Dear colleague,

The band energies and velocities that you compare with your measurements can be computed at any wave vector from Hamiltonian matrices known on a finite mesh. I derive below what this Wannier interpolation returns and how its error falls as the mesh is refined. I then obtain velocities and curvatures without finite differences and apply the results to a model of the spin–orbit bands of bcc iron.

## Premises

**The Hamiltonian.** The crystal is infinite, with Bravais vectors $\mathbf R$, primitive cell volume $\Omega$ and a periodic one-electron Hamiltonian $\hat H$. Each cell carries $M$ orthonormal Wannier functions $|\mathbf R i\rangle$, which together span a subspace invariant under $\hat H$. They may be spinors, and time-reversal symmetry is not required, so a ferromagnet with spin–orbit coupling is included. My convention is

$$h_{ij}(\mathbf R)=\langle \mathbf 0 i|\hat H|\mathbf R j\rangle,\qquad H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,h(\mathbf R).\tag{1}$$

Since $h(-\mathbf R)=h(\mathbf R)^\dagger$, the matrix $H(\mathbf k)$ is Hermitian. Its eigenvalues $\varepsilon_n(\mathbf k)$, numbered in ascending order, are the band energies.

**The decay.** There are positive constants $C$ and $\kappa$ such that

$$\|h(\mathbf R)\|\le C e^{-\kappa|\mathbf R|}\qquad(\mathbf R\neq\mathbf 0),\tag{2}$$

where the norm is the largest singular value. The lattice series below therefore converge absolutely, and may be reordered and differentiated term by term.

**The mesh.** Choose a superlattice of vectors $\mathbf T$ among the $\mathbf R$, with $N$ primitive cells per supercell, and let $L$ be the length of its shortest nonzero vector. The mesh consists of the wave vectors $\mathbf q$ with $e^{i\mathbf q\cdot\mathbf T}=1$ for all $\mathbf T$, counted modulo the reciprocal lattice of the crystal. It has $N$ points and contains the origin.

**The input.** We are given the $N$ matrices $H(\mathbf q)$. They are values of the one function (1), which means that the Wannier functions are held fixed when the mesh is changed. By "error" I mean the departure from that function.

## What the mesh knows: aliasing

Form the discrete Fourier transform of the input and insert (1):

$$h_{\rm mesh}(\mathbf R)\equiv\frac1N\sum_{\mathbf q}e^{-i\mathbf q\cdot\mathbf R}H(\mathbf q)=\sum_{\mathbf R'}h(\mathbf R')\,S(\mathbf R'-\mathbf R),\qquad S(\mathbf D)=\frac1N\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf D}.$$

If the lattice vector $\mathbf D$ belongs to the superlattice, every term of $S$ is one and $S=1$. If it does not, some mesh point $\mathbf q_0$ has $e^{i\mathbf q_0\cdot\mathbf D}\ne1$. Shifting all mesh points by $\mathbf q_0$ permutes them, so $S=e^{i\mathbf q_0\cdot\mathbf D}S$, which forces $S=0$. Hence

$$h_{\rm mesh}(\mathbf R)=\sum_{\mathbf T}h(\mathbf R+\mathbf T).\tag{3}$$

This is aliasing: the mesh delivers each matrix element added to all its superlattice images. The lattice falls into $N$ classes $\{\mathbf R+\mathbf T\}$, and the input determines one sum for each class.

## The interpolant

To return to wave vectors, we must assign each class sum to a position. I assign it to the shortest member of the class, where the bound (2) is largest. If $d$ members tie for shortest, each receives the weight $w(\mathbf R)=1/d$, and all longer members receive $w=0$. The vectors with $w>0$ fill the Wigner–Seitz cell of the superlattice, with the ties on its boundary, and by construction

$$\sum_{\mathbf T}w(\mathbf R+\mathbf T)=1,\qquad w(-\mathbf R)=w(\mathbf R).$$

The interpolant is the finite sum

$$\tilde H(\mathbf k)=\sum_{\mathbf R}w(\mathbf R)\,e^{i\mathbf k\cdot\mathbf R}\,h_{\rm mesh}(\mathbf R).\tag{4}$$

It is Hermitian, because $w$ is even and (3) gives $h_{\rm mesh}(-\mathbf R)=h_{\rm mesh}(\mathbf R)^\dagger$. A tilde will mark every quantity computed from it.

Insert (3) in (4), take the argument of $h$ as the new summation variable, and rename $-\mathbf T$ as $\mathbf T$. Subtracting (1) leaves the error matrix

$$E(\mathbf k)\equiv\tilde H(\mathbf k)-H(\mathbf k)=\sum_{\mathbf R}h(\mathbf R)\left[\sum_{\mathbf T}w(\mathbf R+\mathbf T)\,e^{i\mathbf k\cdot(\mathbf R+\mathbf T)}-e^{i\mathbf k\cdot\mathbf R}\right].\tag{5}$$

At a mesh point $e^{i\mathbf q\cdot\mathbf T}=1$ and the weights add to one, so every bracket vanishes. Thus $E(\mathbf q)=0$: **the interpolant is exact on the mesh**, however slow the decay.

## The error between mesh points

If $w(\mathbf R)=1$, the inner sum in (5) reduces to its term $\mathbf T=\mathbf 0$, and the bracket vanishes for every $\mathbf k$. This covers all vectors with $|\mathbf R|<L/2$, since for nonzero $\mathbf T$ the triangle inequality gives

$$|\mathbf R+\mathbf T|\ge L-|\mathbf R|>|\mathbf R|.$$

Each remaining bracket is a weighted mean of phase factors minus one phase factor, so its modulus is at most 2. A derivative $\partial_\alpha=\partial/\partial k_\alpha$, with $\alpha$ a Cartesian direction, brings down a component of $\mathbf R$ or of a shortest member of its class, and neither exceeds $|\mathbf R|$ in modulus. Any derivative of order $\nu=0,1,2,\dots$ therefore obeys

$$\|\partial^\nu E(\mathbf k)\|\le B_\nu\equiv2\sum_{w(\mathbf R)<1}|\mathbf R|^\nu\,\|h(\mathbf R)\|,\tag{6}$$

and every vector in this sum has $|\mathbf R|\ge L/2$.

To bound the sum by an integral, surround each lattice point by its primitive Wigner–Seitz cell, and call $r_c$ the greatest distance from the centre to a point of that cell. A point of the cell around $\mathbf R$, at distance $r$ from the origin, satisfies $r-r_c\le|\mathbf R|\le r+r_c$. Consequently

$$|\mathbf R|^\nu e^{-\kappa|\mathbf R|}\le\frac{e^{\kappa r_c}}{\Omega}\int_{\rm cell}(r+r_c)^\nu e^{-\kappa r}\,d^3r .$$

Take the mesh fine enough that $\rho=L/2-r_c\ge0$. The cells do not overlap and lie in the region $r\ge\rho$, so their sum is bounded by the integral over that region. With (2) and the substitution $r=\rho+u$,

$$B_\nu\le\frac{8\pi C}{\Omega}\,e^{2\kappa r_c}\,e^{-\kappa L/2}\int_0^\infty(\rho+u)^2\left(\frac L2+u\right)^\nu e^{-\kappa u}\,du.\tag{7}$$

The integral is a polynomial of degree $\nu+2$ in $L$; for $\nu=0$ it equals $\rho^2/\kappa+2\rho/\kappa^2+2/\kappa^3$.

Weyl's inequality states that the ordered eigenvalues of two Hermitian matrices differ by at most the norm of their difference. It turns (6) into

$$|\tilde\varepsilon_n(\mathbf k)-\varepsilon_n(\mathbf k)|\le B_0.\tag{8}$$

**The energy error is thus at most $e^{-\kappa L/2}$ times a quadratic polynomial in $L$.** No separation between bands was used, so you may apply (8) at band crossings too. For a given number of mesh points, the exponential factor is smallest for the superlattice whose shortest vector is longest.

## Velocities and curvatures

The derivatives of the interpolant are finite sums over the same stored matrices:

$$\partial_\alpha\tilde H=i\sum_{\mathbf R}w\,R_\alpha\,e^{i\mathbf k\cdot\mathbf R}h_{\rm mesh},\qquad \partial_\alpha\partial_\beta\tilde H=-\sum_{\mathbf R}w\,R_\alpha R_\beta\,e^{i\mathbf k\cdot\mathbf R}h_{\rm mesh}.$$

The next steps hold for any smooth Hermitian matrix, so I write $H$ for either $H$ or $\tilde H$. Let the unitary matrix $U$ have the eigenvectors $u_n$ as its columns, and define

$$V^\alpha=U^\dagger(\partial_\alpha H)\,U,\qquad W^{\alpha\beta}=U^\dagger(\partial_\alpha\partial_\beta H)\,U.$$

I add one premise: the level $n$ is nondegenerate at the wave vector considered. By the implicit function theorem, $\varepsilon_n$ is then smooth nearby and the normalized $u_n$ can be chosen smooth. Differentiating $Hu_n=\varepsilon_nu_n$ gives

$$(\varepsilon_n-H)\,\partial_\alpha u_n=(\partial_\alpha H-\partial_\alpha\varepsilon_n)\,u_n.\tag{9}$$

Multiplication by $u_n^\dagger$ annihilates the left side and yields the group velocity:

$$\hbar v_{n\alpha}\equiv\partial_\alpha\varepsilon_n=V^\alpha_{nn}=\left[U^\dagger(\partial_\alpha H)\,U\right]_{nn}.\tag{10}$$

Multiplication of (9) by $u_m^\dagger$ with $m\ne n$ yields instead

$$u_m^\dagger\,\partial_\alpha u_n=\frac{V^\alpha_{mn}}{\varepsilon_n-\varepsilon_m}.$$

Now differentiate $u_n^\dagger(\partial_\alpha H)u_n$ with respect to $k_\beta$. The two terms in which the derivative acts on an eigenvector are complex conjugates, because $\partial_\alpha H$ is Hermitian. Inserting the completeness relation $\sum_m u_mu_m^\dagger=1$, we obtain

$$\partial_\alpha\partial_\beta\varepsilon_n=W^{\alpha\beta}_{nn}+2\,\mathrm{Re}\sum_m V^\alpha_{nm}\,u_m^\dagger\,\partial_\beta u_n.$$

In the term $m=n$, the factor $V^\alpha_{nn}$ is real, while $u_n^\dagger\partial_\beta u_n$ is imaginary because $u_n^\dagger u_n=1$. That term drops out of the real part, and

$$\partial_\alpha\partial_\beta\varepsilon_n=W^{\alpha\beta}_{nn}+2\,\mathrm{Re}\sum_{m\ne n}\frac{V^\alpha_{nm}V^\beta_{mn}}{\varepsilon_n-\varepsilon_m}.\tag{11}$$

Divided by $\hbar^2$, this is the inverse effective-mass tensor. For $\alpha=\beta$ each numerator is $|V^\alpha_{nm}|^2$, so bands above $n$ lower its curvature and bands below raise it. Neither (10) nor (11) changes when the eigenvectors are multiplied by phases. One diagonalization at the wave vector of interest therefore supplies the energy, the velocity and the curvature.

## The error of the velocity

Join the true matrix to the interpolant by $H_\lambda=H+\lambda E$, with $0\le\lambda\le1$. Let $g$ be the distance from $\varepsilon_n$ to the nearest other eigenvalue of $H$, and suppose that $g>2B_0$. By Weyl's inequality each level moves by at most $B_0$, so the distance stays at least $g-2B_0$ along the whole path.

The derivation of (11) holds for any two real parameters, and I take them to be $k_\alpha$ and $\lambda$. With matrix elements and energies belonging to $H_\lambda$,

$$\partial_\lambda(\hbar v_{n\alpha})=(\partial_\alpha E)_{nn}+2\,\mathrm{Re}\sum_{m\ne n}\frac{(\partial_\alpha H_\lambda)_{nm}\,E_{mn}}{\varepsilon_n-\varepsilon_m}.$$

The Cauchy–Schwarz inequality bounds the modulus of the sum by $\|\partial_\alpha H_\lambda\|\,\|E\|/(g-2B_0)$. Using (6) and integrating over $\lambda$ gives

$$\hbar\,|\tilde v_{n\alpha}-v_{n\alpha}|\le B_1+\frac{2\,(\|\partial_\alpha H\|+B_1)\,B_0}{g-2B_0}.\tag{12}$$

At fixed $g$ this bound carries the same exponential as the energy bound, but its second term grows as two bands approach each other. At a mesh point $E=0$, the eigenvectors of $H$ and $\tilde H$ coincide, and (10) gives

$$\hbar\,(\tilde v_{n\alpha}-v_{n\alpha})=u_n^\dagger(\partial_\alpha E)\,u_n.\tag{13}$$

The vanishing of $E$ at a point does not make its slope vanish, so you can have the correct energy there together with an incorrect velocity.

## Illustration: spin–orbit bands of a model of bcc iron

I model iron as an infinite bcc ferromagnet with cube edge $a$. All its parameters are assumed, so the results belong to the model and not to the real metal. Each site has the three $d$ orbitals $yz$, $zx$, $xy$, labelled by the missing coordinate $\alpha=x,y,z$, with two spin states each, so that $M=6$. The on-site matrix contains an exchange splitting $\Delta$ and a spin–orbit constant $\xi$:

$$h(\mathbf 0)=-\frac\Delta2\,\sigma_z+\frac\xi2\sum_\gamma\Lambda_\gamma\sigma_\gamma,\qquad(\Lambda_\gamma)_{\alpha\beta}=i\,e_{\gamma\alpha\beta}.$$

Here the $\sigma_\gamma$ are the Pauli matrices, $e_{\gamma\alpha\beta}$ is the Levi-Civita symbol, and $\hbar\Lambda_\gamma$ is the orbital angular momentum within the three orbitals.

Spin-independent hopping connects the origin to the sites $\mathbf R=(a/2)(m_x,m_y,m_z)$ with all three integers odd, and vanishes for the other sites. With $p=e^{-\kappa a}$, I set

$$h_{\alpha\beta}(\mathbf R)=p^{(|m_x|+|m_y|+|m_z|-3)/2}\times\begin{cases}t,&\alpha=\beta,\\ t'\,\mathrm{sgn}(m_\alpha m_\beta),&\alpha\ne\beta.\end{cases}$$

The orbital matrix has eigenvalues $t+2t'$ and, twice, $t-t'$; call their largest modulus $\tau$. Since $|R_x|+|R_y|+|R_z|\ge|\mathbf R|$, premise (2) holds with $C=\tau p^{-3/2}$.

The series (1) factorizes over the three axes. With $\theta_\alpha=k_\alpha a/2$, each factor follows from the geometric series

$$f(\theta)=\sum_{l=0}^\infty p^l e^{i(2l+1)\theta}=c+is,\qquad c=\frac{(1-p)\cos\theta}{1-2p\cos2\theta+p^2},\quad s=\frac{(1+p)\sin\theta}{1-2p\cos2\theta+p^2}.$$

Writing $c_\alpha=c(\theta_\alpha)$ and $s_\alpha=s(\theta_\alpha)$, we have $H(\mathbf k)=h(\mathbf 0)+K(\mathbf k)$, where

$$K_{\alpha\alpha}=8t\,c_xc_yc_z,\qquad K_{\alpha\beta}=-8t'\,s_\alpha s_\beta c_\gamma\quad(\alpha,\beta,\gamma\text{ all different}).\tag{14}$$

Choose a simple cubic superlattice of edge $L=2Ja$, with $J$ a positive integer. The mesh then has spacing $2\pi/L$ and $N=2(L/a)^3$ points. The Wigner–Seitz supercell is the cube $|m_\alpha|\le2J$, and no odd site lies on its boundary.

Along each axis the images of $m=2l+1$ are spaced by $4J$. Summing them according to (3) replaces $p^l$, for $0\le l<J$, by

$$\frac{p^l\pm p^{2J-1-l}}{1-p^{2J}},$$

with the upper sign in $c$ and the lower sign in $s$, whose images at negative $m$ change sign. Put $\eta=p^J=e^{-\kappa L/2}$ and $\varphi=2J\theta$. The two finite sums required by (4) are

$$\sum_{l=0}^{J-1}p^le^{i(2l+1)\theta}=f\,(1-\eta e^{i\varphi}),\qquad\sum_{l=0}^{J-1}p^{2J-1-l}e^{i(2l+1)\theta}=f^*(\eta e^{i\varphi}-\eta^2).$$

Take the real part of their sum and the imaginary part of their difference, and divide each by $1-\eta^2$. The interpolant is then (14) with $c$ and $s$ replaced by

$$\tilde c_\alpha=c_\alpha+\chi_\alpha s_\alpha,\qquad\tilde s_\alpha=s_\alpha-\chi_\alpha c_\alpha,\qquad\chi_\alpha=\frac{\sin(k_\alpha L/2)}{\sinh(\kappa L/2)}.\tag{15}$$

The factor $\chi_\alpha$ vanishes on the mesh, where its slope is nonzero. On the $k_x$ axis the diagonal elements of $E$ equal $8t\,s_x\chi_x/(1-p)^2$, so the exponent $\kappa L/2$ in (7) is attained and cannot be increased under our premises.

The norms of all hopping matrices add to $8\tau/(1-p)^3$, and the sites inside the cube contribute the fraction $(1-\eta)^3$ of this. Definition (6) therefore gives

$$B_0=\frac{16\,\tau\,[1-(1-\eta)^3]}{(1-p)^3}.\tag{16}$$

I assume $a$ = 2.9 Å, $\kappa$ = 0.7 Å⁻¹, $t$ = −0.15 eV, $t'$ = −0.25 eV, $\Delta$ = 1.7 eV and $\xi$ = 0.06 eV. Consider the fourth band from the bottom, at the wave vector with components 0.1, 0.2 and 0.3 in units of $2\pi/a$.

Diagonalizing $H(\mathbf k)$ gives $\varepsilon_4$ = 0.166 eV, with the fifth band as its nearest neighbour at $g$ = 55.3 meV above it. The spin expectation value is $\langle\sigma_z\rangle$ = 0.64. For $\xi=0$ a nondegenerate level would have $\pm1$, so spin–orbit coupling has mixed the two spin directions in this state.

Equation (10) gives $v_{4x}$ = 9.44 × 10⁴ m/s. In (11) for $\partial_x^2\varepsilon_4$, the first term is −3.82 eV Å² and the interband term is −18.4 eV Å², for a total of −22.2 eV Å². The interband term is the larger in modulus, and the fifth band contributes −22.3 eV Å² to it.

Repeating the diagonalization with (15) gives the errors of interpolation, which I list beside the bound (16):

| $L/a$ | $N$ | $e^{-\kappa L/2}$ | $B_0$ (meV) | $\lvert\tilde\varepsilon_4-\varepsilon_4\rvert$ (meV) | $\lvert\tilde v_{4x}-v_{4x}\rvert$ (m/s) |
|---|---|---|---|---|---|
| 4 | 128 | 0.0172 | 807 | 20.0 | 3.47 × 10⁴ |
| 6 | 432 | 0.00227 | 108 | 4.56 | 3450 |
| 8 | 1024 | 2.98 × 10⁻⁴ | 14.2 | 0.167 | 333 |
| 10 | 2000 | 3.91 × 10⁻⁵ | 1.86 | 0 | 80.0 |
| 12 | 3456 | 5.13 × 10⁻⁶ | 0.244 | 0.00288 | 11.3 |

The energy error lies below $B_0$ in every row, as (8) requires. The condition $g>2B_0$, which guarantees that the two spin-mixed bands stay apart and that (12) applies, is met from $L=8a$ onward. For $L=10a$ our wave vector is a mesh point: the energy is reproduced exactly, while the velocity you would read from the interpolant is off by 80.0 m/s, the amount given by (13).

The energy error $|\tilde\varepsilon_4-\varepsilon_4|$ at our wave vector is plotted on a logarithmic scale against $L/a$ for $\kappa$ = 0.7 Å⁻¹, together with the bound (16), which I draw as a continuous curve although only even $L/a$ correspond to our meshes. The errors follow the exponential fall of $B_0$ roughly and stay more than an order of magnitude below it; the point for $L=10a$ is absent because its error is zero. The bound crosses the line $g/2$ between $L=6a$ and $L=8a$, and to the right of this crossing you may apply (12).

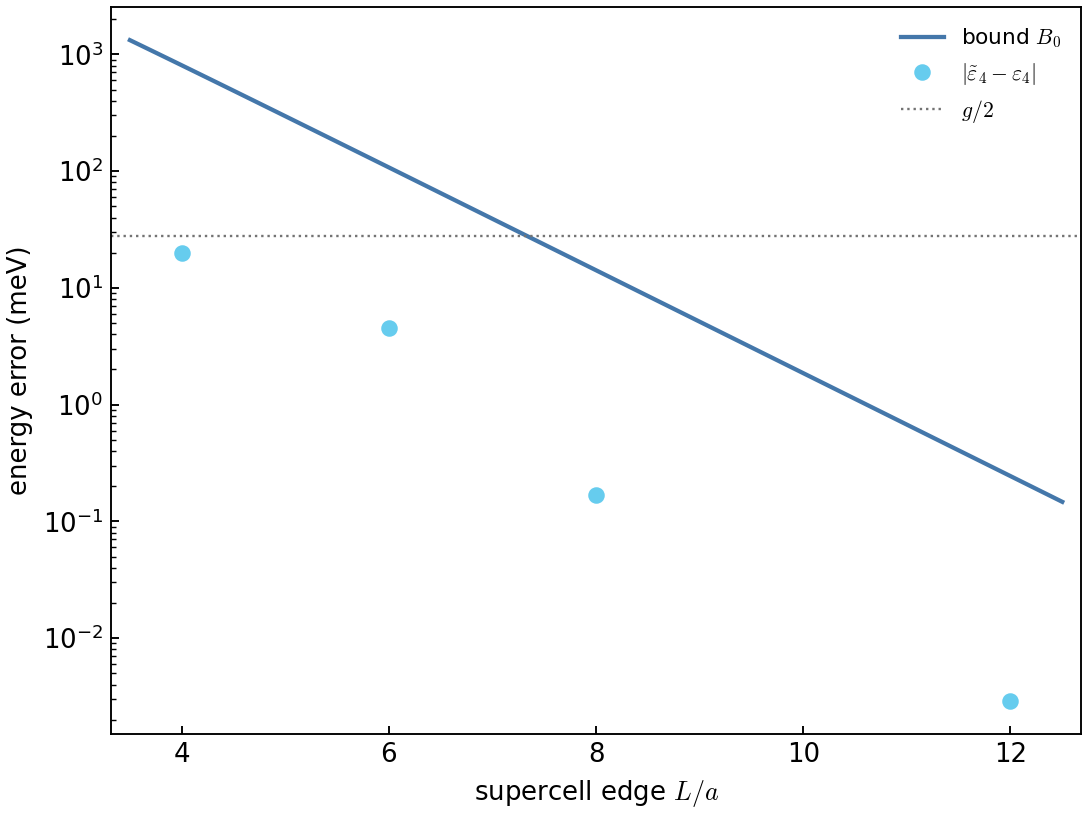

With best regards.